\section*{Transient effect in diffusion-controlled quenching}

\subsection*{Premises and notation}

A luminophore L is excited at time $t=0$ to L$^*$. Without quencher, L$^*$ decays with the rate constant $1/\tau_0$. A quencher Q ends the excitation when the centres of L$^*$ and Q come to the distance $R$.

\begin{itemize}
\item Q has the constant number density $n$. At $t=0$ it is spread uniformly over all distances $r>R$ from L.
\item The pair moves by diffusion with the relative coefficient $D$, the sum of the coefficients of L and Q. No force acts between them at $r>R$.
\item Every contact quenches at once.
\item An L$^*$ of age $t$ is quenched with probability $n\,k(t)$ per unit time, where $k(t)$ is the diffusive flux into the sphere $r=R$ divided by $n$.
\end{itemize}

$I(t)$ is the emission intensity after a short pulse and is proportional to the number of L$^*$. $F$ is its integral over all times, and $F_0$ is the value of $F$ for $n=0$. The initial intensity $I_0$ is the same with and without quencher.

\subsection*{Problem 1. Quencher profile}

Let $g(r,t)$ be the density of Q at distance $r$ from a surviving L$^*$, divided by $n$. Find $g$.

\textbf{Solution.} The premises give
\begin{equation}
\frac{\partial g}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial g}{\partial r}\right),\qquad g(r,0)=1,\quad g(R,t)=0,\quad g(\infty,t)=1 .
\label{eq:diff}
\end{equation}
Put $w=r(1-g)$. The spherical operator then becomes a plain second derivative:
\begin{equation}
\frac{\partial w}{\partial t}=D\frac{\partial^2 w}{\partial r^2},\qquad w(r,0)=0,\quad w(R,t)=R .
\end{equation}
Try $w=R\,f(\eta)$ with $\eta=(r-R)/(2\sqrt{Dt})$. The time derivative is $-R\eta f'/(2t)$, and $D$ times the second space derivative is $Rf''/(4t)$. Hence
\begin{equation}
f''+2\eta f'=0,\qquad f(0)=1,\quad f(\infty)=0 .
\end{equation}
One integration gives $f'\propto e^{-\eta^2}$. A second one, with the two boundary values, gives $f=\mathrm{erfc}\,\eta$. Therefore
\begin{equation}
g(r,t)=1-\frac{R}{r}\,\mathrm{erfc}\!\left(\frac{r-R}{2\sqrt{Dt}}\right).
\label{eq:g}
\end{equation}
For $r>R$ and $t\to0$ the argument of erfc grows without bound, so $g\to1$, as the initial condition demands. For $t\to\infty$ at fixed $r$ the profile tends to $1-R/r$.

\subsection*{Problem 2. Time-dependent rate coefficient}

(a) Find $k(t)$. (b) Find $K(t)=\int_0^t k\,dt'$ and confirm it by counting the missing quenchers. (c) When are the transient and steady parts equal, in $k$ and in $K$?

\textbf{Solution.} (a) The inward flux through the sphere $r=R$, divided by $n$, is $4\pi R^2D\,\partial g/\partial r$ taken at $R$. From \eqref{eq:g},
\begin{equation}
\left.\frac{\partial g}{\partial r}\right|_{R}=\frac1R+\frac{1}{\sqrt{\pi Dt}} .
\end{equation}
The first term comes from the factor $R/r$, the second from the slope of erfc at zero. Thus
\begin{equation}
k(t)=4\pi RD\left(1+\frac{R}{\sqrt{\pi Dt}}\right).
\label{eq:k}
\end{equation}
The coefficient falls with time towards the steady value $4\pi RD$. Early quenching is faster because the gradient at contact is steeper.

(b) The singularity at $t=0$ is integrable:
\begin{equation}
K(t)=4\pi RDt+8R^2\sqrt{\pi Dt} .
\label{eq:K}
\end{equation}
The count uses the deficit $1-g$. With $s=r-R$ and $\ell=2\sqrt{Dt}$,
\begin{equation}
4\pi\int_R^\infty(1-g)\,r^2dr=4\pi R\int_0^\infty(R+s)\,\mathrm{erfc}(s/\ell)\,ds
=4\pi R\left(\frac{R\ell}{\sqrt\pi}+\frac{\ell^2}{4}\right).
\end{equation}
Inserting $\ell$ returns \eqref{eq:K}: what has left the surroundings has crossed the contact sphere.

(c) The two parts of $k$ are equal at $t_1$, those of $K$ at $t_2$:
\begin{equation}
t_1=\frac{R^2}{\pi D},\qquad t_2=\frac{4R^2}{\pi D}=4t_1 .
\label{eq:t1}
\end{equation}
The integral keeps the memory of the transient longer than the rate does.

\subsection*{Problem 3. Decay after a pulse}

Find $I(t)$. How does $\ln I$ depart from a straight line?

\textbf{Solution.} Both loss channels act on the same population:
\begin{equation}
\frac{dI}{dt}=-\left[\frac1{\tau_0}+n\,k(t)\right]I .
\end{equation}
Separation of variables gives $\ln(I/I_0)=-t/\tau_0-nK(t)$. With \eqref{eq:K},
\begin{equation}
I(t)=I_0\exp\left(-at-2b\sqrt t\right),
\label{eq:I}
\end{equation}
\begin{equation}
a=\frac1{\tau_0}+4\pi RDn,\qquad b=4R^2n\sqrt{\pi D} .
\label{eq:ab}
\end{equation}
The logarithmic slope is
\begin{equation}
-\frac{d\ln I}{dt}=a+\frac{b}{\sqrt t} .
\end{equation}
It tends to $a$ at long times. The distance between $\ln(I/I_0)$ and the line $-at$ is nevertheless $2b\sqrt t$, which grows without bound. A late straight piece of the curve therefore does not extrapolate back to $\ln I_0$.

\subsection*{Problem 4. Contact distance and diffusion coefficient from a decay}

$I_0$, $n$ and $\tau_0$ are known, with $n>0$. Show how one decay curve yields both $R$ and $D$.

\textbf{Solution.} Divide the logarithm of \eqref{eq:I} by $\sqrt t$:
\begin{equation}
\frac{\ln(I_0/I)}{\sqrt t}=2b+a\sqrt t .
\end{equation}
Plotted against $\sqrt t$ this is a straight line with slope $a$ and intercept $2b$. Let $A=a-1/\tau_0=4\pi RDn$. Eliminating $D$ from $b$ gives
\begin{equation}
b^2=16\pi R^4n^2D=4nAR^3 ,
\end{equation}
and so
\begin{equation}
R=\left(\frac{b^2}{4nA}\right)^{1/3},\qquad D=\frac{A}{4\pi nR} .
\end{equation}
The slope alone fixes the product $RD$. The transient term separates the two factors.

\subsection*{Problem 5. Integrated emission}

(a) Integrate \eqref{eq:I} over all times. (b) Find $F_0/F$ and compare it with $a\tau_0$. (c) Show that the same ratio holds under constant illumination.

\textbf{Solution.} (a) Substitute $u=\sqrt t$ and define
\begin{equation}
J_0=\int_0^\infty e^{-au^2-2bu}\,du,\qquad J_1=\int_0^\infty u\,e^{-au^2-2bu}\,du,\qquad \frac{F}{I_0}=2J_1 .
\end{equation}
The derivative of the exponential is $-(2au+2b)$ times the exponential. Its integral from zero to infinity is $-1$, hence
\begin{equation}
2aJ_1+2bJ_0=1 .
\end{equation}
Completing the square, with $x=b/\sqrt a$, gives
\begin{equation}
J_0=\frac12\sqrt{\frac{\pi}{a}}\;e^{x^2}\,\mathrm{erfc}\,x .
\end{equation}
Elimination of $J_0$ yields
\begin{equation}
F=\frac{I_0}{a}\,Y(x),\qquad Y(x)=1-\sqrt\pi\,x\,e^{x^2}\,\mathrm{erfc}\,x .
\label{eq:F}
\end{equation}

(b) For $n=0$ the integral is $F_0=I_0\tau_0$. Therefore
\begin{equation}
\frac{F_0}{F}=\frac{a\tau_0}{1-\sqrt\pi\,x\,e^{x^2}\,\mathrm{erfc}\,x},\qquad x=\frac{b}{\sqrt a} .
\label{eq:SV}
\end{equation}
For $x>0$ the subtracted term is positive, so $Y<1$. Since $Y=aF/I_0$ and $F>0$, also $Y>0$. Hence $F_0/F>a\tau_0$: the transient adds to the quenching expected from the steady coefficient.

(c) Let L be excited at the constant rate $G$, with every excitation starting from the uniform distribution of Q. The number of L$^*$ present is $G$ times the integral of the survival probability $I(t)/I_0$ over all ages, that is $GF/I_0$. The ratio of this number without and with quencher is again $F_0/F$.

\subsection*{Problem 6. Shape of the Stern--Volmer plot}

Write \eqref{eq:SV} with two dimensionless groups. Find its behaviour for small and large $n$.

\textbf{Solution.} Let
\begin{equation}
\alpha=4\pi RD\tau_0n,\qquad \lambda=\frac{R}{\sqrt{D\tau_0}} .
\label{eq:groups}
\end{equation}
Then $a\tau_0=1+\alpha$ and $b\sqrt{\tau_0}=\alpha\lambda/\sqrt\pi$, so
\begin{equation}
\frac{F_0}{F}=\frac{1+\alpha}{Y(x)},\qquad x=\frac{\alpha\lambda}{\sqrt{\pi(1+\alpha)}} .
\label{eq:SVdim}
\end{equation}

\emph{Small $n$.} From $e^{x^2}\mathrm{erfc}\,x=1-2x/\sqrt\pi+\dots$ follows
\begin{equation}
\frac1{Y}=1+\sqrt\pi\,x+(\pi-2)x^2+\dots
\end{equation}
Inserting $x$ and collecting powers of $\alpha$ gives
\begin{equation}
\frac{F_0}{F}=1+(1+\lambda)\,\alpha+\left[\frac\lambda2+\left(1-\frac2\pi\right)\lambda^2\right]\alpha^2+\dots
\label{eq:small}
\end{equation}
The initial slope exceeds the steady one by the factor $1+\lambda$. The bracket is positive, so the plot starts with upward curvature.

The slope has a direct meaning. To first order in $n$ the loss of emission is governed by $k$ averaged over the unquenched decay:
\begin{equation}
\int_0^\infty k(t)\,e^{-t/\tau_0}\,dt=4\pi RD\tau_0\,(1+\lambda) .
\end{equation}

\emph{Large $n$.} Here $x\to\infty$. The asymptotic series of erfc gives $Y\to1/(2x^2)$, and
\begin{equation}
\frac{F_0}{F}\to 2ax^2\tau_0=2b^2\tau_0=\frac{2\lambda^2\alpha^2}{\pi} .
\end{equation}
The ratio grows with the square of $n$, whereas the steady coefficient alone gives the straight line $1+\alpha$.

\subsection*{Problem 7. Pyrene and iodide in ethylene glycol}

Take a model solution with pyrene as L, iodide as Q and ethylene glycol as solvent, and let the premises above hold for it. Its parameters are assumed: $R=$ 0.7 nm, $D=$ 0.1 nm$^2$/ns and $\tau_0=$ 300 ns. The quencher densities are 0.01, 0.03 and 0.06 nm$^{-3}$.

(a) Find $t_1$, $t_2$ and $\lambda$. (b) Tabulate $F_0/F$. (c) What diffusion coefficient would be inferred with the steady coefficient alone? (d) Find $I/I_0$ at 10 ns for the highest density. (e) Which density gives $F_0/F=$ 10?

\textbf{Solution.} (a) Equation \eqref{eq:t1} gives $t_1=$ 1.56 ns and $t_2=$ 6.24 ns. Equation \eqref{eq:groups} gives $\lambda=$ 0.128. Both times are shorter than $\tau_0$. By \eqref{eq:small} the initial slope of the plot is 1.13 times the steady one.

(b) Each row follows from $\alpha$, then $x$, then \eqref{eq:SVdim}. The last column belongs to part (c).

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ (nm$^{-3}$) & $a\tau_0$ & $x$ & $F_0/F$ & $D_{\mathrm{app}}/D$\\
\hline
0.01 & 3.64 & 0.0997 & 4.32 & 1.26\\
0.03 & 8.92 & 0.191 & 12.3 & 1.43\\
0.06 & 16.8 & 0.278 & 26.7 & 1.62\\
\hline
\end{tabular}
\end{center}

The second column is the ratio that the steady coefficient alone would give. The fourth is larger in every row.

The full ratio \eqref{eq:SVdim} is compared with the steady result $1+\alpha$ and with its own initial tangent $1+(1+\lambda)\alpha$, all plotted against $n$ at fixed $R=$ 0.7 nm, $D=$ 0.1 nm$^2$/ns and $\tau_0=$ 300 ns. The full curve bends upward away from both straight lines, so most of the excess at the highest density comes from the curvature and not from the steeper initial slope.

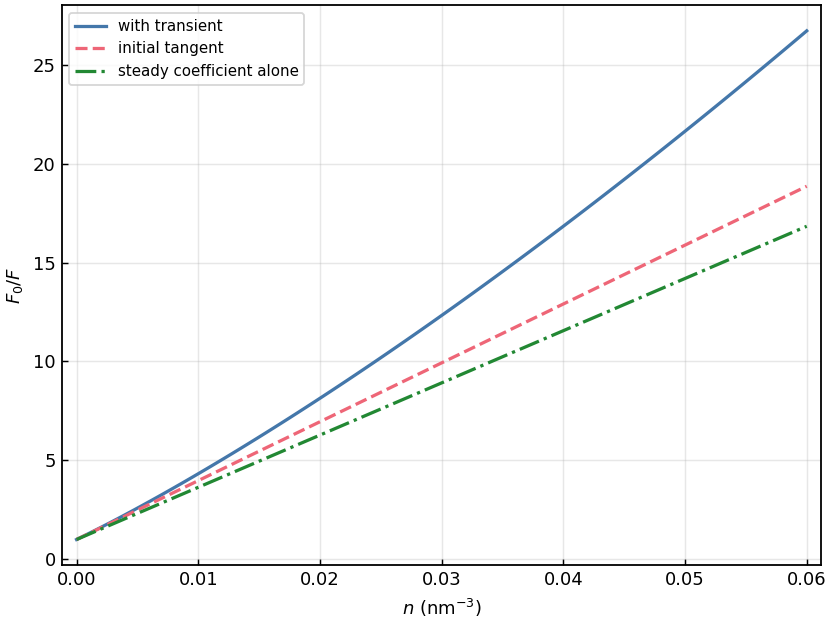

(c) Without the transient, the reading $F_0/F$ is interpreted as $1+4\pi RD_{\mathrm{app}}\tau_0n$. With $R$ held fixed,
\begin{equation}
\frac{D_{\mathrm{app}}}{D}=\frac{F_0/F-1}{\alpha} .
\end{equation}
The inferred coefficient is too large in all three rows, and it rises with $n$. A diffusion coefficient that seems to depend on the quencher density is here produced by the transient term, since $D$ itself is constant in the model.

(d) Equation \eqref{eq:I} gives $I/I_0=$ 0.376. Omitting $b$ would give 0.571. The factor between them, $\exp(-2b\sqrt t)$, is 0.659.

(e) Both $a$ and $b$ increase with $n$, so the integral of \eqref{eq:I} decreases and $F_0/F$ increases. At most one density can then satisfy the condition. Solving \eqref{eq:SVdim} for $\alpha$ gives $\alpha=$ 6.48, hence
\begin{equation}
n=\frac{\alpha}{4\pi RD\tau_0} ,
\end{equation}
which is 0.0245 nm$^{-3}$. The steady coefficient alone would require $\alpha=F_0/F-1$ and thus 0.0341 nm$^{-3}$. In this model the transient lowers the density needed for the chosen degree of quenching.